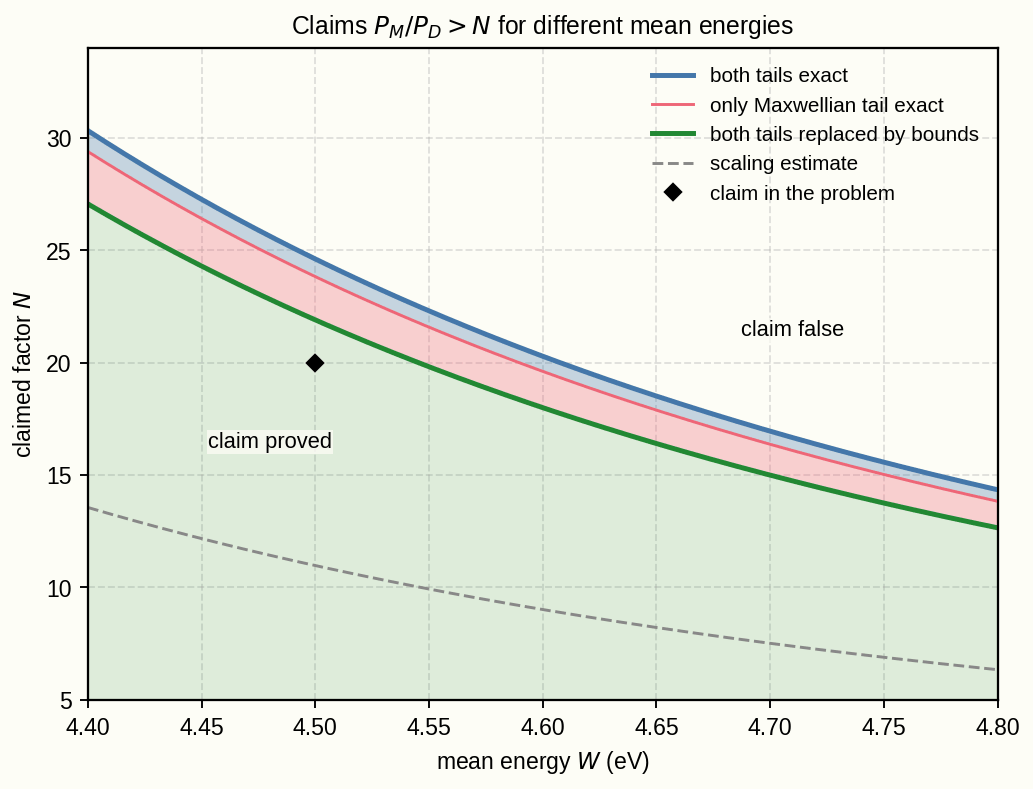

How much of a tail does the proof throw away? $P_M$ and $P_D$ are the fractions of electrons above argon's 15.76 eV ionisation threshold, for ideal Maxwellian and Druyvesteyn distributions of equal mean energy $W$. The proof divides a lower bound on $P_M$ by an upper bound on $P_D$.

The green and salmon curves share the same denominator, so their quotient isolates the Maxwellian bound. At the left edge I read $27.1\pm0.2$ and $29.4\pm0.2$:

$$1-\frac{27.1}{29.4}=0.08\pm0.01.$$

The bound therefore discards about 8% of $P_M$ at $W=4.40$ eV. This is the complementary error function, a positive term in the exact tail that the proof drops.

The step from salmon to blue makes the Druyvesteyn tail exact too. Compare the thicknesses of the two bands at the same edge: they show which bound to repair first.

What does that repair buy? Follow the line $N=20$ to the right from the diamond, through the green curve to the salmon one. The distance between these two crossings, about $0.04\pm0.01$ eV, is the extra range of mean energy over which the claim becomes provable. At the diamond itself, the cruder bounds already suffice.